## Replacing HCl by trans-1,2-dichloroethylene in dry oxygen

My reference feed is 100 mol O₂ with 3 mol HCl. I want the same chlorine dose from C₂H₂Cl₂, with 100 mol O₂ left after the organic has burned. I treat the gas as ideal, at fixed temperature and pressure, before any exchange with the silicon.

### Wrong attempt: matching moles of organic

*This attempt is wrong.* I replace each mole of HCl by one mole of additive:

$$n_{\rm org}=n_{\rm HCl}\qquad\text{(wrong)}$$

This gives 3 mol C₂H₂Cl₂. Combustion,

$$\mathrm{C_2H_2Cl_2+2\,O_2\rightarrow 2\,CO_2+2\,HCl},$$

takes 2 mol O₂ per mole of organic, so I feed 106 mol O₂.

### Symptom and faulty line

I count chlorine atoms. The reference feed holds 3 mol of Cl, my replacement 6 mol. Two feeds with different Cl/O₂ ratios after combustion cannot be the same chlorine dose. The faulty line is $n_{\rm org}=n_{\rm HCl}$: it equates molecules, although one molecule of this organic carries two chlorine atoms.

### Mended derivation

For a fixed list of permitted species, the Gibbs energy of a single ideal-gas phase has a unique minimum at given temperature, pressure and element totals. Feeds with equal totals therefore reach the same equilibrium gas.

I replace one mole of $\mathrm{C}_x\mathrm{H}_y\mathrm{Cl}_z$ by $a$ CO₂, $b$ HCl, $w$ H₂O and $o$ O₂, where a negative amount means removal. The balances are

- C: $a=x$
- Cl: $b=z$
- H: $b+2w=y$, so $w=(y-z)/2$
- O: $2a+w+2o=0$, so $o=-\left[x+(y-z)/4\right]$

The oxygen fed must cover the amount removed. If $z>y$, the water term is negative. The same totals can then be written without water, as $x$ CO₂, $y$ HCl and $(z-y)/2$ Cl₂, with $x$ O₂ removed.

Matching chlorine gives

$$n_{\rm org}=\frac{n_{\rm HCl}}{z}.$$

For C₂H₂Cl₂, $x=y=z=2$: the water term vanishes and 2 O₂ are removed. I need 1.50 mol of organic and 103 mol O₂. This feed is equivalent to the reference feed plus 3 mol CO₂.

### Size of the error

The wrong recipe doubles the chlorine dose. To see the effect on Cl₂, I let the burned gas equilibrate through

$$\mathrm{4\,HCl+O_2\rightleftharpoons 2\,Cl_2+2\,H_2O}$$

at standard pressure, with an assumed $K=$ 0.1 and no other species besides CO₂. Let $c$ be the moles of Cl, $f$ the fraction of HCl converted and $n_{\rm O}$ the O₂ left after combustion. Then $n_{\rm Cl_2}=n_{\rm H_2O}=cf/2$, $n_{\rm HCl}=c(1-f)$ and $n_{\rm CO_2}=c$, so the fourth root of the mass-action law is

$$\frac{f}{2(1-f)}=\left(K\,\frac{n_{\rm O}-cf/4}{n_{\rm O}+2c-cf/4}\right)^{1/4}.$$

| Recipe | Organic (mol) | Cl (mol) | Cl₂ (mol %) |
|---|---|---|---|
| Mended | 1.50 | 3 | 0.747 |
| Wrong | 3 | 6 | 1.41 |

In this model the slip multiplies the Cl₂ mole fraction by 1.89, while the chlorine dose is too large by a factor of 2.

Does the Cl₂ error stay close to the factor of 2 in dose when the reference feed holds more HCl? The plot shows the ratio of the Cl₂ mole fractions from the wrong and mended recipes against $n_{\rm HCl}$, with $n_{\rm O}$ fixed at 100 mol and $K$ at 0.1. The ratio is nearly 2 for small feeds and falls steadily as $n_{\rm HCl}$ grows, while the dose ratio stays at 2.

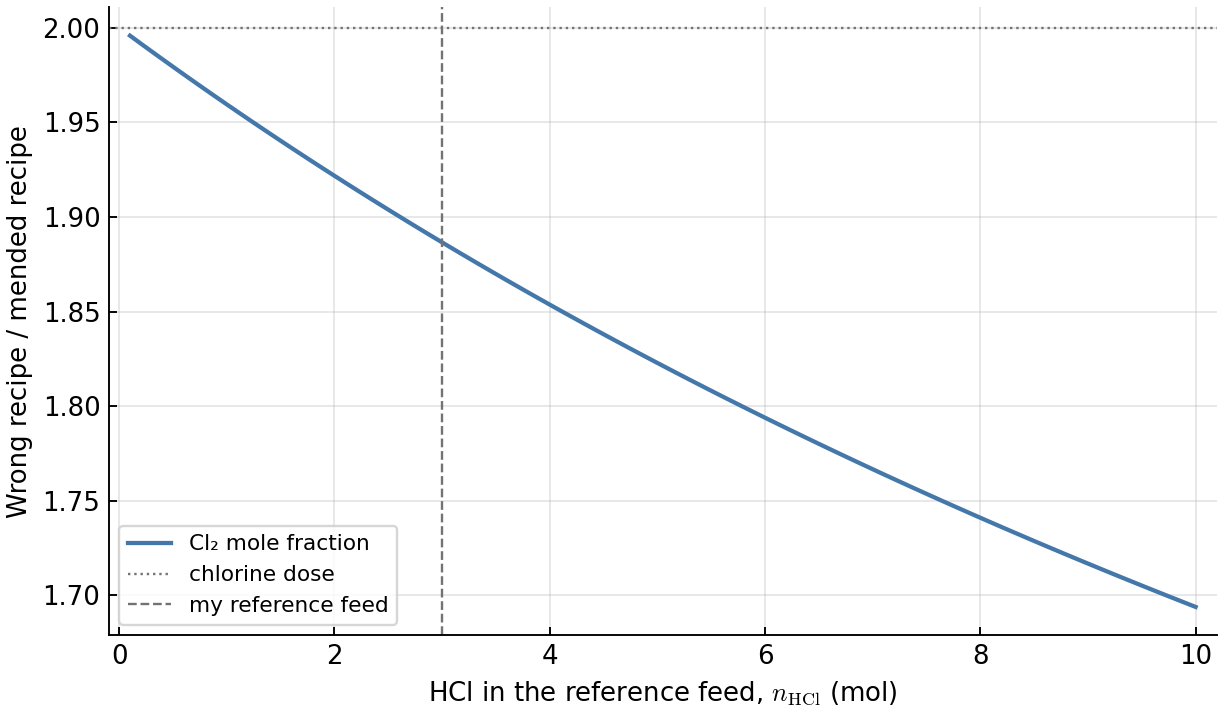

